Dear colleague,

Take three sheets of width 25 nm and cut the cell height by 30 nm. With an assumed sheet thickness of 6 nm, the stack needs 5.81 sheets to hold its drive, which rounds up to 6. Below I derive this count, follow it to the limits of each parameter, and show how far the answer depends on the assumed thickness.

## Premises and result

The n and p devices stand side by side along the cell height. Each is a stack of $N$ identical rectangular sheets of width $W$ and thickness $T$, gated on all four sides. The rest of the cell keeps its dimensions, so a height cut $D$ is taken from the sheets, half from the n side and half from the p side. The width left is

$$w = W - a,\qquad a = \frac{D}{2},\qquad 0\le D<2W .$$

I take the drive current of each device as proportional to its gated perimeter, with a current per unit perimeter that is the same for all faces and sheets and does not change with the cut. The n and p values may differ, since each cancels in its own balance.

One sheet has perimeter $2(W+T)$ before the cut and $2(w+T)$ after it. Let $\nu$ be the sheet number, not yet rounded, that keeps the total perimeter. Then $2\nu(w+T)=2N(W+T)$, and

$$\nu=\frac{N(W+T)}{W+T-D/2},\qquad N'=\lceil \nu\rceil , \tag{1}$$

where $\lceil\nu\rceil$ is the smallest integer not below $\nu$. Substituting $W=w+a$ gives a second form, which separates the added sheets:

$$\nu = N\left(1+\frac{a}{w+T}\right). \tag{2}$$

## Dimensional analysis

Three lengths, $W$, $T$ and $D$, give two independent ratios, and $N$ is a pure number. Equation (1) needs one ratio alone:

$$x=\frac{D}{2(W+T)},\qquad \frac{\nu}{N}=\frac{1}{1-x}. \tag{3}$$

The second ratio enters through the condition that some width remains, $x<W/(W+T)$. Since $T>0$, this bound lies below 1, so $\nu$ stays finite over the whole allowed range. Multiplying all three lengths by one factor leaves $\nu$ unchanged.

For your stack $x$ is 0.484, and the bound is 0.806.

## Size of the cut

**Small cut.** Expanding (3) and keeping the remainder in closed form gives

$$\nu = N\left(1+x+\frac{x^2}{1-x}\right).$$

The leading cost is $Nx$ sheets, linear in $D$. Rounding changes this limit: any $D>0$ makes $\nu>N$, so at least one whole sheet must be added. To find how long a given integer $M>N$ suffices, set $\nu=M$ in (1):

$$D_M = 2(W+T)\left(1-\frac{N}{M}\right). \tag{4}$$

Thus $N'=M$ for $D_{M-1}<D\le D_M$, within the range $D<2W$. The first added sheet covers cuts up to $D_{N+1}=2(W+T)/(N+1)$.

The linear estimate misses a full sheet when its remainder $Nx^2/(1-x)$ equals 1. This is the quadratic $Nx^2+x-1=0$, with positive root

$$x_*=\frac{\sqrt{1+4N}-1}{2N}. \tag{5}$$

**Nearly full cut.** As $D\to 2W$, the remaining width $w$ goes to zero at fixed $W$ and $T$. From $\nu=N(W+T)/(T+w)$,

$$\nu = N\left(1+\frac{W}{T}\right)\left(1-\frac{w}{T}+\dots\right).$$

The limit is set by the two side faces of each sheet, which keep their combined perimeter $2T$.

**Crossovers.** Two further points follow from the same expressions:

- The sheet number doubles, $\nu=2N$, at $x=1/2$, which is $D=W+T$.
- The side faces equal the top and bottom faces at $w=T$, which is $D=2(W-T)$. There $\nu$ is half its limiting value $N(1+W/T)$.

Both lie inside the range $0<D<2W$ when $W>T$.

## Sheet thickness

Hold $W$ and $D$ fixed, so that $a$ and $w$ are fixed too. For thin sheets, $T\ll w$, equation (2) gives

$$\nu = N\left(1+\frac{a}{w}-\frac{aT}{w^2}+\dots\right).$$

The first two terms equal $NW/w$, the ratio of the flat widths. The correction is negative: side faces survive the cut and reduce the number of sheets needed. The omitted part is $NaT^2/[w^2(w+T)]$.

For thick sheets, $T\gg w$,

$$\nu = N\left(1+\frac{a}{T}-\frac{aw}{T^2}+\dots\right),$$

and the cost of the cut falls as $1/T$. The crossover is at $T=w$, where the excess $\nu-N$ is half its thin-sheet limit $Na/w$.

In your stack $w$ is 10 nm and the assumed $T$ is 6 nm, on the thin side of the crossover. The thin-sheet series up to its linear correction gives 4.80, compared with 5.81 from (1). The omitted part is 1.01 sheets, so use the closed form here.

## Original sheet width

Now hold $D$ and $T$ fixed and vary $W$, with $W>a$. For wide sheets, $W\gg a$ and $W\gg T$,

$$\nu = N\left[1+\frac{a}{W}+\frac{a(a-T)}{W^2}+\dots\right].$$

The second correction is positive for $a>T$ and negative for $a<T$. At the narrow end, $W=a+w$ with $w\ll T$,

$$\nu = N\left(1+\frac{a}{T}-\frac{aw}{T^2}+\dots\right).$$

The crossover $w=T$ now reads $W=T+D/2$. For your cut it is 21 nm, and your 25 nm sheets lie above it.

## Starting number and rounding

The unrounded number is proportional to $N$. Rounding adds less than one sheet, so

$$0\le \frac{N'}{N}-\frac{1}{1-x}<\frac{1}{N}.$$

For large $N$ the integer ratio therefore tends to $1/(1-x)$. For $N=1$ the integer is 2 throughout $0<x\le 1/2$, whatever the cut within that interval.

The crossover is where the unrounded excess, $Nx/(1-x)$, equals one sheet:

$$N=\frac{1-x}{x}.$$

At your value of $x$ this is 1.07. Your starting number of 3 lies above it, so the shrink itself asks for more than one extra sheet before any rounding.

## Numbers for your stack

Equation (4) gives the largest cut that each integer can absorb, at the assumed thickness of 6 nm. The last column is the sheet width left at that cut.

| Sheets $M$ | Largest cut $D_M$ (nm) | Width left (nm) |
|---:|---:|---:|
| 4 | 15.50 | 17.25 |
| 5 | 24.80 | 12.60 |
| 6 | 31.00 | 9.50 |
| 7 | 35.43 | 7.29 |
| 8 | 38.75 | 5.62 |

Your cut of 30 nm falls in the row for 6 sheets, with 1 nm of cell height to spare. With 6 sheets the drive is 103 % of its original value; with 5 it is 86.0 %.

The other crossovers in $D$ are:

- The linear estimate is short by one sheet at 26.9 nm, from (5).
- The sheet number doubles at 31 nm.
- Side faces equal top and bottom faces at 38 nm.
- No width remains at 50 nm, where $\nu$ approaches 15.5.

Your cut lies between the first two. The linear estimate there is 4.45 sheets, which would lead you to build 5 instead of 6.

The cell height cut $D$ is varied in the plot, with the starting number of 3 sheets, their width of 25 nm and the assumed thickness of 6 nm held fixed. The unrounded number $\nu$ bends upward, away from the linear estimate, ever more steeply as the cut grows. At your cut $\nu$ is still just below the line for 6 sheets, while the linear estimate is well below it.

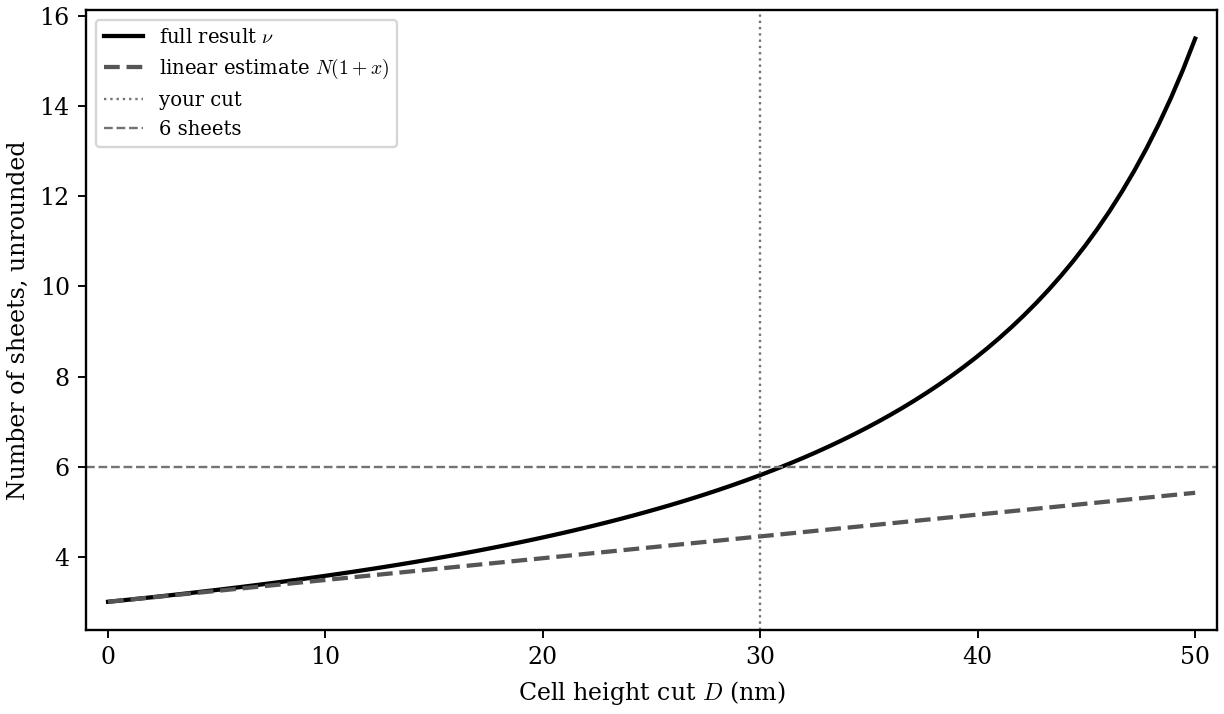

The local slope tells you what a further cut costs. Differentiating (1),

$$\frac{d\nu}{dD}=\frac{N(W+T)}{2(W+T-D/2)^2},$$

which is 0.182 sheets per nanometre of cell height.

**Dependence on the assumed thickness.** Setting $\nu=M$ in (2) and solving for $T$ gives

$$T_M=\frac{Na}{M-N}-w. \tag{6}$$

Since $\nu$ falls as $T$ rises, $M$ sheets suffice for $T\ge T_M$. The answer 6 therefore holds for $T_6\le T<T_5$, which is from 5 nm up to, but not including, 12.5 nm. A measured thickness inside this window leaves the integer unchanged.

## Forksheet and complementary stack

**Forksheet.** Suppose a dielectric wall covers one side face of every sheet, both before and after the cut. The gated perimeter is then $2W+T$ before and $2w+T$ after, so

$$\nu_{\mathrm f}=N\,\frac{W+T/2}{w+T/2}.$$

This is (1) with $T$ replaced by $T/2$. Because $\nu$ falls with thickness, $\nu_{\mathrm f}>\nu$ for the same cut per sheet. Your numbers give 6.46, which rounds up to 7. By the same replacement in (6), 6 sheets would suffice from a thickness of 10 nm.

**Complementary stack.** If the n device sits above the p device, both occupy the same stretch of cell height. A cut taken from the sheets then removes $D$ from each of them, and $a=D/2$ becomes $a=D$ in (2). The condition for any remaining width tightens to $D<W$. A 30 nm cut exceeds a 25 nm sheet, so this starting width cannot absorb it at any sheet number. For side-by-side devices gated on all four sides, with the assumed thickness, the number to plan for is 6.